Dear colleague,

A measured rotational g-factor fixes the Van Vleck part of the magnetisability if every lever arm in the formula starts at the centre of mass. That one condition is the subject of this letter. If you move the origin, say to the oxygen nucleus of H2O, the formula acquires an error proportional to the electric dipole moment. I derive that error below and then work it out for a model of your molecule.

## The relation and its conventions

Take a neutral, rigid molecule with a non-degenerate singlet ground state and a real wavefunction. Let $a,b,c$ be its principal axes of inertia, $e>0$ the elementary charge, and $J$ the angular momentum about $a$, treated as a number. The magnetisability $\xi$ per molecule is defined by the energy $-\tfrac12\xi B^2$, and the g-factor by the energy $-g_{aa}(e/2m_p)JB$. The masses sit at the nuclei, and I keep terms up to first order in $1/I_{aa}$.

The mechanical angular momentum of the nuclei is what remains of $J$ after subtracting the electronic part $L_a$ and the field part $\tfrac12 eB\,\mathcal N_{aa}$, where

$$\mathcal N_{aa}=\sum_K Z_K(b_K^2+c_K^2).$$

Squaring this difference and dividing by $2I_{aa}$ gives two terms linear in $J$ that matter here: $-L_aJ/I_{aa}$ and $-e\,\mathcal N_{aa}JB/2I_{aa}$. The electrons also couple to the field directly, through $(e/2m_e)L_aB$. The two couplings that contain $L_a$ act together, and in second order they give

$$E_2=-\left(\frac{eB}{2m_e}-\frac{J}{I_{aa}}\right)^2S_a,\qquad S_a=\sum_{n\neq0}\frac{|\langle n|L_a|0\rangle|^2}{E_n-E_0}.$$

The $B^2$ term gives $\xi^{\rm para}_{aa}=e^2S_a/2m_e^2$. The $JB$ term, added to the nuclear one, gives

$$g_{aa}=\frac{m_p}{I_{aa}}\left[\mathcal N_{aa}-W_{aa}\right],\qquad W_{aa}=\frac{4m_e}{e^2}\,\xi^{\rm para}_{aa}=\frac{2S_a}{m_e}.$$

$W_{aa}$ is the Van Vleck term expressed as an area, which makes it easy to compare with the nuclear sum.

## Where the centre of mass enters

Let the nuclei have positions $\mathbf R_K$ from some body-fixed point that moves with velocity $\mathbf V$. Their kinetic energy is

$$\tfrac12\sum_K M_K(\mathbf V+\boldsymbol\omega\times\mathbf R_K)^2 .$$

Its cross term is $\mathbf V\cdot(\boldsymbol\omega\times\sum_K M_K\mathbf R_K)$. It vanishes for all $\mathbf V$ and $\boldsymbol\omega$ if the point is the centre of mass. Rotation then separates from translation, and a molecule whose centre of mass is at rest has nuclear velocities $\boldsymbol\omega\times\mathbf R_K$.

The $L_a$ in the rotational coupling is therefore the electronic angular momentum about the centre of mass. The $L_a$ in the field coupling refers to the same resting point. Both factors in $S_a$ thus carry the assumption, and so do the lever arms in $\mathcal N_{aa}$.

## Moving the origin

Now evaluate the same bracket about a point displaced from the centre of mass by a body-fixed vector $\mathbf d$. From here on, $\mathbf R_K$ is measured from the centre of mass. The inertia $I_{aa}$ stays the one about the centre of mass, because that is what the rotation involves.

**Nuclei.** Write $\perp$ for the $b$ and $c$ components. Then

$$\mathcal N_{aa}(\mathbf d)=\mathcal N_{aa}-2\,\mathbf d_\perp\cdot\sum_K Z_K\mathbf R_K+d_\perp^2\sum_K Z_K .$$

**Electrons.** Let $\mathbf P$ be the total electronic momentum, $\mathbf r=\sum_i\mathbf r_i$ the sum of the electron positions, and $n_e$ the number of electrons. The displaced operator is

$$L_a(\mathbf d)=L_a-Q,\qquad Q=d_bP_c-d_cP_b .$$

For a Hamiltonian with a kinetic energy $p^2/2m_e$ per electron and a potential that depends on positions alone, $\mathbf P=(im_e/\hbar)[H,\mathbf r]$. Hence

$$\langle n|Q|0\rangle=\frac{im_e}{\hbar}(E_n-E_0)\langle n|X|0\rangle,\qquad X=d_br_c-d_cr_b .$$

The energy factor cancels the denominator in the terms linear in $\mathbf d$, and completeness turns their sum into a commutator. The state $n=0$ may be included because $\langle0|L_a|0\rangle=0$ for a real wavefunction:

$$\sum_{n\ne0}\frac{\langle0|L_a|n\rangle\langle n|Q|0\rangle+\langle0|Q|n\rangle\langle n|L_a|0\rangle}{E_n-E_0}
=\frac{im_e}{\hbar}\langle[L_a,X]\rangle=m_e\,\mathbf d_\perp\cdot\langle\mathbf r\rangle .$$

The last step uses $[L_a,r_b]=i\hbar r_c$ and $[L_a,r_c]=-i\hbar r_b$. In the quadratic term one energy factor survives, and the Thomas–Reiche–Kuhn sum rule gives $\tfrac12m_en_ed_\perp^2$. Therefore

$$S_a(\mathbf d)=S_a-m_e\,\mathbf d_\perp\cdot\langle\mathbf r\rangle+\tfrac12m_en_ed_\perp^2,$$

$$W_{aa}(\mathbf d)=W_{aa}-2\,\mathbf d_\perp\cdot\langle\mathbf r\rangle+n_ed_\perp^2 .$$

**Together.** Subtract the electronic result from the nuclear one. The linear terms combine into the dipole moment $\boldsymbol\mu=e(\sum_KZ_K\mathbf R_K-\langle\mathbf r\rangle)$. The quadratic terms cancel because the molecule is neutral. The displaced formula thus returns $g_{aa}+\Delta g_{aa}$, with

$$\boxed{\;\Delta g_{aa}=-\frac{2m_p}{e\,I_{aa}}\left(\mu_bd_b+\mu_cd_c\right)\;}$$

The first correction is also the whole correction, whatever the length of $\mathbf d$. To recover the true g-factor from displaced quantities, subtract $\Delta g_{aa}$.

There is a mechanical reading of the factor 2. Turning the molecule about the displaced point gives all its charges an extra velocity $-\boldsymbol\omega\times\mathbf d$. A neutral body with a dipole then gains the magnetic moment $-\tfrac12\boldsymbol\mu\times(\boldsymbol\omega\times\mathbf d)$. Measuring the lever arms from the displaced point adds $-\tfrac12\mathbf d\times(\boldsymbol\omega\times\boldsymbol\mu)$. For $\boldsymbol\omega$ along $a$, each contributes $-\tfrac12\omega\,\boldsymbol\mu_\perp\cdot\mathbf d_\perp$ to the moment along $a$. One half of the error comes from the wrong velocity, the other from the wrong lever arm.

## The size for H2O

I use a model molecule, so the values below belong to the model. Let $b$ be the twofold axis, pointing from oxygen towards the hydrogens, let $a$ be parallel to the line between the hydrogens, and let $c$ be normal to the plane. The assumed geometry puts the hydrogens 0.59 Å from oxygen along $b$ and 0.76 Å to either side of that axis. The assumed dipole is $\mu_b/e$ = 0.4 Å, with its positive end at the hydrogens. The assumed g components are 0.65, 0.70 and 0.65 along $a$, $b$ and $c$. The masses are 1.008 amu for hydrogen and 15.999 amu for oxygen.

The centre of mass lies 0.0660 Å from the oxygen nucleus, on the hydrogen side. Choosing oxygen as the origin means $d_b$ = −0.0660 Å and $d_a=d_c=0$. For the other two components, the axis letters in the boxed formula are permuted cyclically.

| Axis | $I$ (amu Å²) | Assumed $g$ | Formula with oxygen origin | $\Delta g$ |
|---|---:|---:|---:|---:|
| $a$ | 0.623 | 0.65 | 0.735 | 0.0854 |
| $b$ | 1.16 | 0.70 | 0.70 | 0 |
| $c$ | 1.79 | 0.65 | 0.680 | 0.0298 |

The $b$ component is untouched because the displacement lies along that axis. The other two share the product $\mu_bd_b$ and differ through their moments of inertia. Relative to the assumed g values, the shifts are 13.1 % for $a$ and 4.58 % for $c$.

## What it does to your Van Vleck term

You will probably use the formula in the other direction, from $g$ to $\xi^{\rm para}$. At a displaced origin the correct inversion is

$$W_{aa}(\mathbf d)=\mathcal N_{aa}(\mathbf d)-\frac{I_{aa}g_{aa}}{m_p}+\frac{2}{e}\,\boldsymbol\mu_\perp\cdot\mathbf d_\perp .$$

Take the $a$ component of the model with oxygen as origin. Without the dipole term, the inversion gives $W_{aa}$ = 0.294 Å². With it, the result is 0.241 Å². Leaving the term out overstates the Van Vleck term by 21.9 %. This is a larger fraction than the shift in $g$, because the same area is now compared with $W_{aa}(\mathbf d)$, which is smaller than $I_{aa}g_{aa}/m_p$.

The inversion from $g_{aa}$ to $W_{aa}(\mathbf d)$ is plotted with and without the dipole term for origins along the twofold axis, with the model geometry, $g_{aa}$ = 0.65 and $\mu_b/e$ = 0.4 Å held fixed. The two curves meet only at the centre of mass. Leaving the term out overstates $W_{aa}$ for origins displaced towards oxygen and understates it for origins displaced towards the hydrogens.

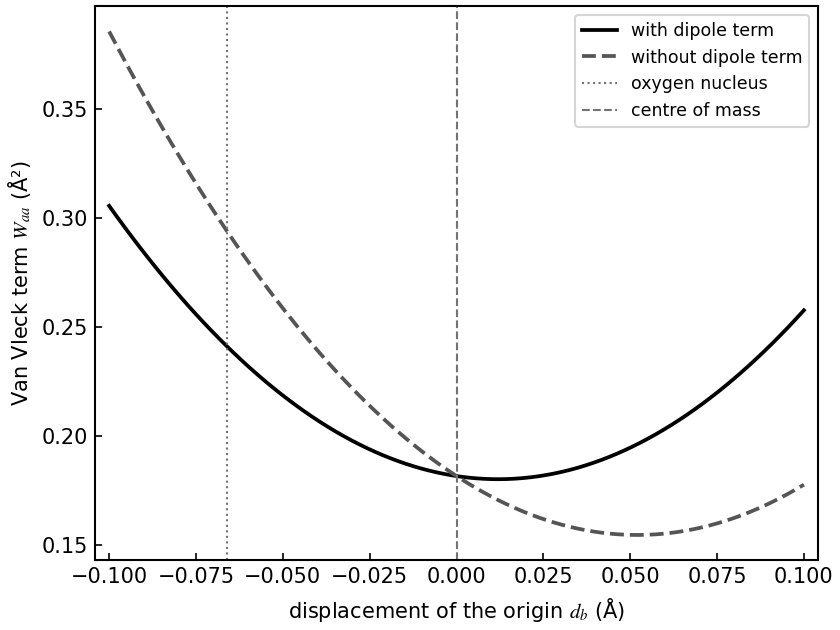

The value about the centre of mass is 0.182 Å². The difference between this and the correct oxygen-centred value is a genuine change of origin, since $\xi^{\rm para}$ alone depends on the origin.

The total magnetisability does not. Its diamagnetic part is

$$\xi^{\rm dia}_{aa}=-\frac{e^2}{4m_e}\Big\langle\sum_i(b_i^2+c_i^2)\Big\rangle,$$

and the second moment in it changes by $-2\,\mathbf d_\perp\cdot\langle\mathbf r\rangle+n_ed_\perp^2$, the same amount as $W_{aa}$. The changes cancel in the sum. With the total $\xi_{aa}$ known, the electronic second moment about either origin is therefore

$$\Big\langle\sum_i(b_i^2+c_i^2)\Big\rangle=W_{aa}-\frac{4m_e}{e^2}\xi_{aa},$$

with $W_{aa}$ taken about that same origin. A dipole term missing from $W_{aa}$ passes undiminished, as an area, into the second moment.

## A check you can measure

Deuterium substitution moves the centre of mass for you. Assume that the D2O model has the same geometry and the same electronic state as the H2O model. Symmetry keeps the axis directions, so the two brackets differ through the origin alone. If $\mathbf d$ now runs from the old centre of mass to the new one, and primes mark D2O, then

$$I'_{aa}g'_{aa}=I_{aa}g_{aa}-\frac{2m_p}{e}\,\mu_bd_b .$$

With a deuterium mass of 2.014 amu, the centre of mass moves by 0.0526 Å towards the hydrogen sites. The model then predicts $g'_{aa}$ = 0.324. Scaling $g_{aa}$ by the ratio of inertias alone would give 0.362.

Two measured g-factors, together with the two inertias and the displacement, therefore determine $\mu_b$ with its sign:

$$\mu_b=\frac{e\,(I_{aa}g_{aa}-I'_{aa}g'_{aa})}{2m_pd_b}.$$

So when you send me a Van Vleck term, please write its origin beside it. If that origin is not the centre of mass, I also need the dipole vector and the displacement to connect your value to $g$.